Appendix. Regret bound for confidence-bound acquisition, applied to the homotops of a Pt–Ni particle

Premises and conventions

A dimensionless function f is to be minimised over a finite set D of |D| elements, by evaluations made one at a time. Logarithms are natural. Three premises are used.

(P1) The function is drawn from a Gaussian prior. The values f(x) are jointly Gaussian, with mean zero and a known covariance k(x,x′) that satisfies k(x,x) ≤ 1.

(P2) Evaluation number t, made at the point xₜ, returns the reading yₜ = f(xₜ) + εₜ. The errors εₜ are Gaussian, with mean zero and known variance σ² > 0, and are independent of one another and of f. A point may be evaluated more than once.

(P3) Let mₜ(x) and sₜ(x) be the mean and standard deviation of f(x) conditional on the first t readings, with m₀(x) = 0 and s₀²(x) = k(x,x). The point xₜ minimises over the whole of D the lower confidence bound

ℓₜ(x) = mₜ₋₁(x) − √bₜ sₜ₋₁(x),   (1)

bₜ = 2 ln[|D| t² π²/(6δ)].   (2)

The number δ is fixed, with 0 < δ < 1, so bₜ is positive and increases with t. Ties are broken by a fixed ordering of D.

Let x* be a minimiser of f. The regret of step t is rₜ = f(xₜ) − f(x*) ≥ 0. The cumulative regret after T steps is R_T = Σₜ rₜ, where Σₜ and Πₜ run over t = 1, …, T. Probabilities refer to the joint draw of f and the errors. The variance at the chosen point just before its evaluation is written uₜ = sₜ₋₁²(xₜ).

Problem 1. The posterior under adaptive sampling

Each point xₜ depends on the earlier readings. Show that f nevertheless remains Gaussian conditional on the readings, find the update of its mean and covariance, and show that 0 ≤ uₜ ≤ 1.

Solution. Proceed by induction. Suppose that, conditional on the first t − 1 readings, f is Gaussian with mean mₜ₋₁ and covariance kₜ₋₁. For t = 1 this is (P1), with k₀ = k. These readings fix xₜ, and εₜ is independent of them and of f. Conditional on them, f and yₜ are therefore jointly Gaussian. The reading has mean mₜ₋₁(xₜ) and variance uₜ + σ², and its covariance with f(x) is kₜ₋₁(x,xₜ).

Subtract from f the part that is linear in the new reading:

g(x) = f(x) − mₜ₋₁(x) − kₜ₋₁(x,xₜ) [yₜ − mₜ₋₁(xₜ)]/(uₜ + σ²).

The remainder g has mean zero and zero covariance with yₜ. Uncorrelated jointly Gaussian variables are independent, so conditioning on yₜ leaves the distribution of g unchanged. Hence f is again Gaussian, with the covariance of g:

mₜ(x) = mₜ₋₁(x) + kₜ₋₁(x,xₜ) [yₜ − mₜ₋₁(xₜ)]/(uₜ + σ²),   (3)

kₜ(x,x′) = kₜ₋₁(x,x′) − kₜ₋₁(x,xₜ) kₜ₋₁(xₜ,x′)/(uₜ + σ²).   (4)

For x′ = x, Eq. (4) subtracts a non-negative term, so the variance sₜ²(x) = kₜ(x,x) cannot increase with t. With k(x,x) ≤ 1 this gives

0 ≤ uₜ ≤ 1.   (5)

The readings do not appear in Eq. (4). The sequence of points thus determines all the variances.

Problem 2. A confidence band for all points and all steps

(a) Show that a standard normal variable Z satisfies, for a ≥ 0,

P(|Z| > a) ≤ exp(−a²/2).   (6)

(b) Show that, with probability at least 1 − δ,

|f(x) − mₜ₋₁(x)| ≤ √bₜ sₜ₋₁(x) for all x in D and all t ≥ 1.   (7)

Solution. (a) Write the integration variable in the tail as a + z. Then

P(|Z| > a) = (2/√(2π)) ∫₀^∞ exp[−(a + z)²/2] dz
= exp(−a²/2) (2/√(2π)) ∫₀^∞ exp(−z²/2) exp(−az) dz.

The factor exp(−az) is at most 1. With this factor replaced by 1, the integral times 2/√(2π) equals 1, which proves Eq. (6).

(b) Fix x and t, and condition on the first t − 1 readings. By Problem 1, f(x) is Gaussian with mean mₜ₋₁(x) and standard deviation sₜ₋₁(x). If this deviation is zero, the inequality in Eq. (7) holds with probability 1. Otherwise Eq. (6) with a = √bₜ bounds the probability of a violation by

exp(−bₜ/2) = 6δ/(|D| π² t²).

This bound is the same for every set of earlier readings, so it also holds without the conditioning. The probability of a union of events is at most the sum of their probabilities, whether or not they are independent. Summing over the |D| points gives 6δ/(π²t²). Summing over all steps, with 1 + 1/4 + 1/9 + … = π²/6, gives δ. The band (7) therefore holds with probability at least 1 − δ. In Eq. (2) the factor |D| pays for the union over points and the factor t²π²/6 for the union over steps.

Problem 3. The regret of one step

Show that, whenever the band (7) holds,

rₜ ≤ 2 √(bₜ uₜ).   (8)

Solution. By Eq. (1), ℓₜ(xₜ) = mₜ₋₁(xₜ) − √(bₜuₜ). Adding and subtracting terms gives the identity

rₜ = [f(xₜ) − mₜ₋₁(xₜ) − √(bₜuₜ)] + [ℓₜ(xₜ) − ℓₜ(x*)] + [ℓₜ(x*) − f(x*)] + 2√(bₜuₜ).

The first bracket is at most zero by the upper edge of the band at xₜ. The second is at most zero because xₜ minimises ℓₜ. The third is at most zero by the lower edge of the band at x*. This proves Eq. (8), whose right side no longer contains the unknown point x*.

If (P3) is relaxed so that the earlier readings fix a point whose ℓₜ exceeds the minimum by at most ζₜ, the second bracket is at most ζₜ. Problems 1 and 2 are unaffected, and the right side of Eq. (8) gains the term ζₜ.

Problem 4. Variances and information gain

For a fixed sequence A = (x₁, …, x_T), let K_A be the T × T matrix with entries k(xᵢ,xⱼ), and let I be the unit matrix. Show that the mutual information between f and the readings, called the information gain, is

G(A) = ½ ln det(I + K_A/σ²),   (9)

and that

G(A) = ½ Σₜ ln(1 + uₜ/σ²).   (10)

Solution. The vector of readings is Gaussian with mean zero and covariance K_A + σ²I. A Gaussian vector with covariance C has the differential entropy ½ ln det(2πeC). Conditional on f, the readings have the covariance σ²I. The mutual information is the difference of the two entropies, which is Eq. (9).

The joint density of the readings is also the product of the successive conditional densities. By Problem 1 these are Gaussian, with means mₜ₋₁(xₜ) and variances uₜ + σ². Evaluate both forms at y₁ = … = y_T = 0, where all the means vanish by Eq. (3). The exponentials are then 1, and equating the normalising factors gives

det(K_A + σ²I) = Πₜ (uₜ + σ²).

Dividing by σ² once for each of the T factors and taking half the logarithm yields Eq. (10).

The equality of the right sides of Eqs. (9) and (10) is an algebraic identity in the points, so it also holds for the sequence that (P3) produces in any given run. Define the maximum information gain γ_T as the largest value of G(A) over all sequences of T points of D, repetitions included. It is fixed by D, k, σ and T, and every run satisfies G(A) ≤ γ_T.

Problem 5. The cumulative regret

Put L = ln(1 + 1/σ²). (a) Show that

Σₜ uₜ ≤ 2G(A)/L ≤ 2γ_T/L.   (11)

(b) Deduce a bound on R_T.

Solution. (a) The function ln(1 + u/σ²) has the second derivative −1/(σ² + u)² with respect to u, so it is concave. It equals 0 at u = 0 and L at u = 1, and between these points it lies on or above its chord:

ln(1 + u/σ²) ≥ uL for 0 ≤ u ≤ 1.

Equation (5) permits u = uₜ; this is the step that uses k(x,x) ≤ 1. Summing over t and applying Eq. (10) gives L Σₜ uₜ ≤ 2G(A), and hence Eq. (11). For T uncorrelated points of unit prior variance, every uₜ is 1 and G(A) = TL/2. The first inequality in Eq. (11) is then an equality, so its factor 2 cannot be lowered.

(b) Suppose that the band (7) holds. Square Eq. (8), use bₜ ≤ b_T for t ≤ T, and sum:

Σₜ rₜ² ≤ 4b_T Σₜ uₜ ≤ 8 b_T γ_T/L.

The Cauchy–Schwarz inequality gives R_T² ≤ T Σₜ rₜ². The band is a single event that covers all steps, and Problem 2 bounds its probability. Under (P1)–(P3), therefore, with probability at least 1 − δ,

R_T ≤ √[8 T b_T γ_T/ln(1 + 1/σ²)] for all T ≥ 1 simultaneously.   (12)

With the relaxed minimisation of Problem 3, the same argument applied to the terms 2√(bₜuₜ) adds Σₜ ζₜ to the right side.

Problem 6. Selecting one point at the end

Equation (12), divided by T, bounds the mean regret over all T evaluations, repetitions counted. Identify, without knowledge of f, one evaluated point whose own regret is bounded in terms of γ_T.

Solution. Let τ be the first step among 1, …, T at which uₜ takes its smallest value. The variances are known from Eq. (4), so τ is known. Each term of the sum in Eq. (10) is at least as large as the term with t = τ, whence

T ln(1 + u_τ/σ²) ≤ 2γ_T, that is, u_τ ≤ σ² [exp(2γ_T/T) − 1].

Insert this in Eq. (8) and use b_τ ≤ b_T:

r_τ ≤ 2σ √(b_T [exp(2γ_T/T) − 1]).   (13)

Equations (12) and (13) both follow from the band (7), so they hold together with probability at least 1 − δ.

Problem 7. The information gain of a kernel of finite rank

Let k(x,x′) = φ(x)·φ(x′), where the feature vectors φ(x) have length at most 1 and span a space of dimension at most d. Show that

γ_T ≤ Γ_T = (d/2) ln[1 + T/(dσ²)],   (14)

and find how the bound (12) grows with T.

Solution. The matrix K_A is the Gram matrix of T feature vectors. It is positive semidefinite and has at most d non-zero eigenvalues. Supplement these with zeros to obtain d numbers λ₁, …, λ_d. Their sum is the trace of K_A, which is at most T. By Eq. (9) and the concavity of the logarithm,

G(A) = ½ Σⱼ ln(1 + λⱼ/σ²) ≤ (d/2) ln[1 + Σⱼ λⱼ/(dσ²)] ≤ Γ_T.

This holds for every sequence and proves Eq. (14). Equality is reached if D contains d points with orthonormal feature vectors and each is evaluated T/d times, for T a multiple of d.

The right sides of Eqs. (12) and (13) increase with γ_T, so Γ_T may be substituted in both. As T → ∞, b_T/ln T tends to 4 and Γ_T/ln T tends to d/2. The bound on R_T is then asymptotic to 4√(dT/L) ln T, and R_T/T tends to zero whenever the band holds. Every covariance that satisfies (P1) has the stated form with d ≤ |D|, because the rows of the square root of the covariance matrix have squared lengths k(x,x) ≤ 1 and serve as feature vectors. For a given d, the size of the search space enters the bound through ln|D| in b_T.

Problem 8. A prior for the homotops of Pt₄₂Ni₁₃

Homotops are the arrangements of two species on a fixed framework at a fixed composition. Take as the framework the 55-site Mackay icosahedron. It has one centre site, 12 inner sites at the corners of an icosahedron, 12 vertex sites radially above the inner sites, and 30 edge sites above the midpoints of the inner edges. Let D be the set of placements of 13 Ni and 42 Pt atoms on the labelled sites.

(a) Count D. (b) Construct a prior that satisfies (P1) for a model energy made of site terms and nearest-neighbour pair terms, and find d. (c) Carry out the first step of the search.

Solution. (a) The number of placements is the binomial coefficient

|D| = 55!/(13! 42!) = 1.45 × 10¹².

The full icosahedral group has 120 operations, so each placement has at most that many images. There are consequently at least 1.21 × 10¹⁰ homotops that are distinct under symmetry.

(b) An icosahedron has 12 corners, 30 edges and 20 faces. Each edge site is bonded to two inner sites and two vertex sites, and the three edge sites of each face are bonded to one another. The bonds fall into six classes: centre–inner (12), inner–inner (30), inner–vertex (12), inner–edge (60), vertex–edge (60) and edge–edge (60). Their total is 234.

Put pᵢ = +1 if site i holds Pt and pᵢ = −1 if it holds Ni. Form a vector ψ(x) with 11 components. The first is the constant 1. The next four are the averages of pᵢ over the centre, inner, edge and vertex sites. The last six are the averages of pᵢpⱼ over the bond classes, in the order listed. Define the model energy by

E(x) = E₀ + Δ f(x), f(x) = w·φ(x), φ(x) = ψ(x)/√11,

where the 11 components of w are independent standard normal variables. The reference energy E₀ is fixed and cancels from every regret. The energy scale is an assumed parameter of the model, Δ = 5 eV. Each energy evaluation carries an independent Gaussian error with an assumed standard deviation of 0.02 eV. Dividing by Δ gives σ = 0.00400, and L = 11.0.

The function f is Gaussian with mean zero and covariance k(x,x′) = ψ(x)·ψ(x′)/11. Every component of ψ lies between −1 and 1, so k(x,x) ≤ 1 and (P1) holds. The symmetry operations permute the sites and bonds within their classes, so equivalent placements have equal energies. The fixed composition requires Σᵢ pᵢ = 42 − 13 = 29, which is a linear relation among the components:

ψ_centre + 12 ψ_inner + 30 ψ_edge + 12 ψ_vertex = 29 ψ_constant.

The feature vectors thus lie in a subspace of dimension 10, and Eq. (14) applies with d = 10.

(c) Since m₀ = 0, the first point maximises k(x,x). The value 1 requires each site class to hold a single species, and then every bond average is ±1 as well. With 13 Ni atoms there are two such placements. In ξ, Ni occupies the centre and the inner sites; in η, it occupies the centre and the vertex sites:

ψ(ξ) = (1; −1, −1, 1, 1; 1, 1, −1, −1, 1, 1),
ψ(η) = (1; −1, 1, 1, −1; −1, 1, −1, 1, −1, 1).

Their covariance is k(ξ,η) = 1/11. Let the ordering of D select ξ, and take a made-up reading of −2 eV relative to E₀. Equations (3) and (4) give

Δ m₁(ξ) = −2.00 eV, Δ s₁(ξ) = 0.0200 eV,
Δ m₁(η) = −0.182 eV, Δ s₁(η) = 4.98 eV.

Choose δ = 0.05. Then b₂ = 65.8, and Eq. (1) gives Δ ℓ₂(ξ) = −2.16 eV and Δ ℓ₂(η) = −40.6 eV. The placement η has the higher predicted energy but the lower confidence bound, so the second evaluation does not return to ξ.

Problem 9. Guarantees for the homotop search

For the model of Problem 8, with δ = 0.05, bound the mean excess energy over all evaluations, repetitions counted, and the excess energy of the homotop selected as in Problem 6. Both are measured from the lowest model energy in D. Find numbers of evaluations that suffice to bring each below 0.1 eV.

Solution. Multiply Eq. (12) by Δ/T and Eq. (13) by Δ, and substitute Γ_T for γ_T:

Δ R_T/T ≤ U_T = Δ √[8 b_T Γ_T/(LT)],   (15)

Δ r_τ ≤ W_T = 2Δσ √(b_T [exp(2Γ_T/T) − 1]).   (16)

Here b_T = b₁ + 4 ln T with b₁ = 63.0, and Γ_T = 5 ln[1 + T/(10σ²)]. The values are:

T = 100:  b_T = 81.4,  Γ_T = 66.7,  U_T = 31.4 eV,  W_T = 0.604 eV
T = 1000:  b_T = 90.6,  Γ_T = 78.2,  U_T = 11.3 eV,  W_T = 0.157 eV
T = 10000:  b_T = 99.8,  Γ_T = 89.8,  U_T = 4.03 eV,  W_T = 0.0538 eV
T = 1000000:  b_T = 118,  Γ_T = 113,  U_T = 0.491 eV,  W_T = 0.00653 eV

Both bounds decrease for all T ≥ 1. To see this, put q = T/(dσ²). The derivative of ln b_T with respect to ln T is 4/b_T, and that of ln Γ_T is q/[(1 + q) ln(1 + q)], which is less than 1/ln(1 + q). The sum 4/b_T + 1/ln(1 + q) is largest at T = 1, where it equals 0.178. This is less than 1, so b_TΓ_T/T and z = 2Γ_T/T both decrease, and U_T decreases with them. Equations (15) and (16) give

(W_T/U_T)² = σ²L [exp(z) − 1]/z.

The right side increases with z, so W_T decreases too. As T → ∞, z tends to zero and U_T/W_T tends to 1/(σ√L) = 75.2.

Each bound therefore crosses the target once. Solving U_T = 0.1 eV gives T ≈ 3.11 × 10⁷, a fraction of at most 0.0026 of the number of symmetry-distinct homotops. Solving W_T = 0.1 eV gives T ≈ 2590.

Under (P1)–(P3), with the assumed energy scale and noise of the model, the following statements hold together with probability at least 0.95. Once the number of energy evaluations exceeds about 2590, the homotop selected by the smallest variance uₜ lies within 0.1 eV of the lowest of all 1.45 × 10¹² placements. Once it exceeds about 3.11 × 10⁷, the cumulative bound (12) places the mean energy over all evaluations, repetitions counted, within the same distance of that minimum.

The two bounds become parallel at large T on the logarithmic axes of the figure, with U_T, for the mean over all evaluations, a factor of 75.2 above W_T, for the selected homotop. The curves are Eqs. (15) and (16) with d = 10, δ = 0.05, Δ = 5 eV and σ = 0.00400. Because they fall only about as 1/√T, this gap in energy puts their crossings of the 0.1 eV target about four decades apart in T.

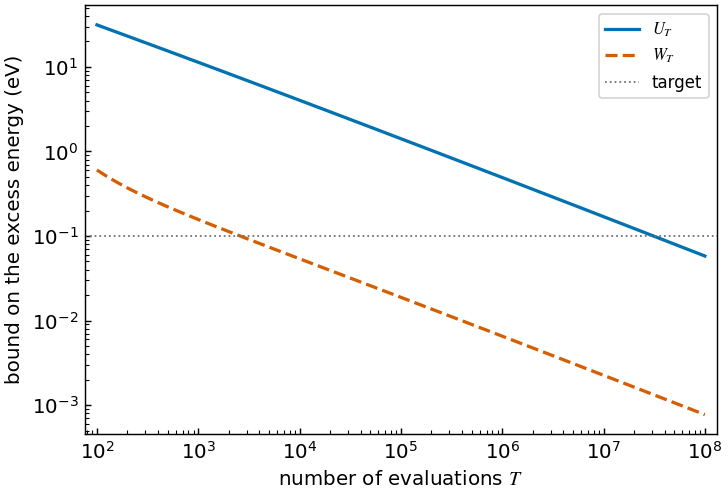

